Dear colleague,

Your two resonances determine both the stiffness of the Cu(100) film and that of its bond to the substrate. The readings, made up for this exercise and rounded as data, are these: the film has N = 20 atomic planes, and its two lowest longitudinal resonances lie at f₁ = 209 GHz and f₂ = 699 GHz, each with an independent standard error σ = 1 GHz.

I treat the planes as rigid and undamped, with mass M = 63.546 amu per atom and displacements x_n along the normal. Plane 1 is the free surface. Neighbouring planes are joined by a harmonic spring K per atom, and plane N is tied to an immobile substrate by a spring S per atom. The unknowns are K and S; I take both positive, with S/K < 2. Under forces of amplitude F_n at angular frequency ω = 2πf, the amplitudes obey (H − E)x = F, with E = Mω² and a tridiagonal stiffness matrix H.

To invert such a matrix, consider for n = 1, …, N, with all b_n nonzero,

b_n x_(n+1) + (a_n − E)x_n + b_(n−1) x_(n−1) = 0.   (1)

End conditions fix x_0 as a multiple of x_1, and x_(N+1) as a multiple of x_N; eliminating these two turns (1) into (H − E)x = 0. Let u and v be nonzero solutions obeying the first and the second condition respectively. Multiply the equation for u by v_n, that for v by u_n, and subtract. The a_n − E terms cancel, showing that the Casoratian

C = b_n (u_(n+1) v_n − u_n v_(n+1))   (2)

is independent of n. It vanishes when u and v are proportional, that is, when E is an eigenvalue. Otherwise G = (E − H)⁻¹ has the elements

G_nm = u_min(n,m) v_max(n,m)/C.   (3)

Indeed, column m obeys both end conditions and satisfies (1) for n ≠ m. For n = m, the recurrence for u reduces the left side of (1) to b_m(u_m v_(m+1) − u_(m+1) v_m)/C = −1, as required.

For a uniform chain, a_n = a and b_n = t, put (E − a)/(2t) = cos q. The Chebyshev polynomials U_k = sin((k+1)q)/sin q then solve (1). Clamped ends, x_0 = x_(N+1) = 0, give u_n = U_(n−1), v_n = U_(N−n) and, from (2) at n = 0, C = tU_N, so that

G_nm = U_(n−1) U_(N−m)/(tU_N),   n ≤ m.

Your film has t = −K and a = −2t, hence

f = (1/π) √(K/M) sin(q/2).   (4)

Its end conditions are x_0 = x_1 and x_(N+1) = (1 − S/K)x_N, which are met by

u_n = U_(n−1) − U_(n−2) = cos((n − ½)q)/cos(q/2),
v_n = U_(N−n) − (1 − S/K)U_(N−n−1).

Define λ = 2(K/S) − 1 > 0, τ = tan(q/2) and φ = arctan(λτ). Evaluating (2) at n = N gives C = −S cos(Nq + φ)/cos φ. Since x = −GF, the response of the surface to a force on itself is

x_1/F_1 = −v_1/C = ½ sin((N − ½)q + φ)/[K sin(q/2) cos(Nq + φ)].   (5)

Its poles, the resonances, satisfy

Nq + φ = (j − ½)π.   (6)

The left side rises monotonically from 0 to (N + ½)π as q goes from 0 to π, so j = 1, …, N gives all the modes.

Differentiating (6) yields dq/dλ = −τ/[N(1 + λ²τ²) + ½λ(1 + τ²)]. With dλ = −(1 + λ) d ln(S/K) and (4), this becomes

d ln f_j = ½[(1 − w_j) d ln K + w_j d ln S],   (7)

w_j = (1 + λ)/[N(1 + λ²τ_j²) + ½λ(1 + τ_j²)].   (8)

Because τ_j grows with j, w₁ > w₂. The ratio f₂/f₁ therefore falls strictly as S/K rises, and your data admit at most one solution.

To find it, take a trial q₁. Equation (4) gives q₂ through sin(q₂/2) = (f₂/f₁) sin(q₁/2), and (6) for j = 1 gives λ = cot(Nq₁) cot(q₁/2). Equation (6) for j = 2 is then one equation for q₁. Its root is q₁ = 0.05472, with q₂ = 0.1833 and λ = 18.9. The model's springs follow:

K = M[πf₁/sin(q₁/2)]² = 60.8 N/m,
S = [2/(1 + λ)]K = 6.12 N/m.

I carry your errors through to first order. Solving the two equations (7), with Δ = w₁ − w₂, gives

d ln K = 2(w₁ d ln f₂ − w₂ d ln f₁)/Δ,
d ln S = 2[(1 − w₂) d ln f₁ − (1 − w₁) d ln f₂]/Δ.

Here w₁ = 0.571 and w₂ = 0.222. The independent relative errors ε_j = σ/f_j add in quadrature:

σ_K/K = (2/Δ) √(w₂²ε₁² + w₁²ε₂²) = 0.77 %,
σ_S/S = (2/Δ) √((1 − w₂)²ε₁² + (1 − w₁)²ε₂²) = 2.2 %.

Thus σ_K = 0.5 N/m and σ_S = 0.13 N/m. The covariance of ln K and ln S is −4[w₂(1 − w₂)ε₁² + w₁(1 − w₁)ε₂²]/Δ², a correlation coefficient of −0.88. The lower resonance supplies 97 % of the variance of S, so remeasure f₁ if you want a better interface spring.

You can test the fit on the first zero of (5), an antiresonance at which the driven surface stands still. It obeys (N − ½)q + φ = π, so its weight is (8) with N − ½ in place of N, here w_a = 0.373. Inserting the errors of K and S into (7) gives

d ln f_a = [(w_a − w₂) d ln f₁ + (w₁ − w_a) d ln f₂]/Δ,

and I predict f_a = 450.7 ± 1.0 GHz.

The antiresonance appears as a sharp dip between the peaks at your two readings when the magnitude of the surface response (5) is plotted against frequency, with N = 20, K = 60.8 N/m and S = 6.12 N/m. The peaks fix both springs, so the position of the dip involves no further adjustment. Since the model is undamped, the peaks are true poles and the dip a true zero, cut off only by the plotting.

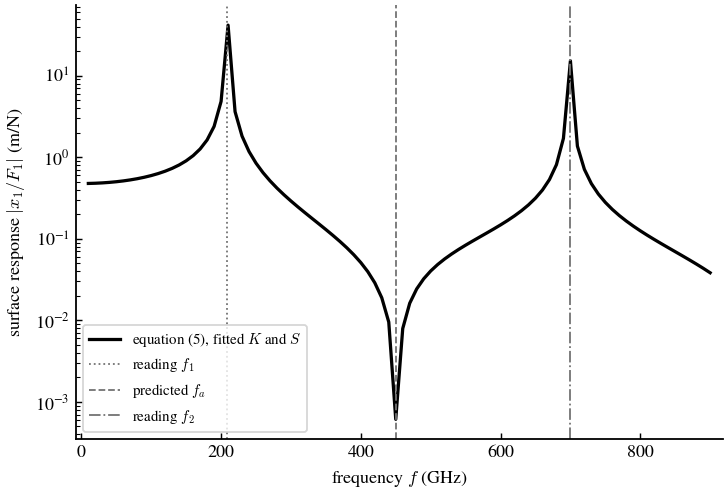

A second test concerns the plane count. In an fcc crystal with (100) spacing d, each atom occupies an area 2d² of its plane. Widening every gap by δ produces a stress Kδ/(2d²) at a strain δ/d, so C₁₁ = K/(2d). Suppose the film has the compiled room-temperature bulk value C₁₁ = 168.3 GPa (Blaschke), taken as free of error. The model then implies d = 0.1806 ± 0.0014 nm. Refitting with N = 21 reproduces both resonances too, but with K = 67.0 N/m, S = 6.45 N/m and d = 0.1990 nm. That shift in d is 13 standard errors, so under this premise a measurement of the spacing as precise as the inferred one would expose a miscount by one plane.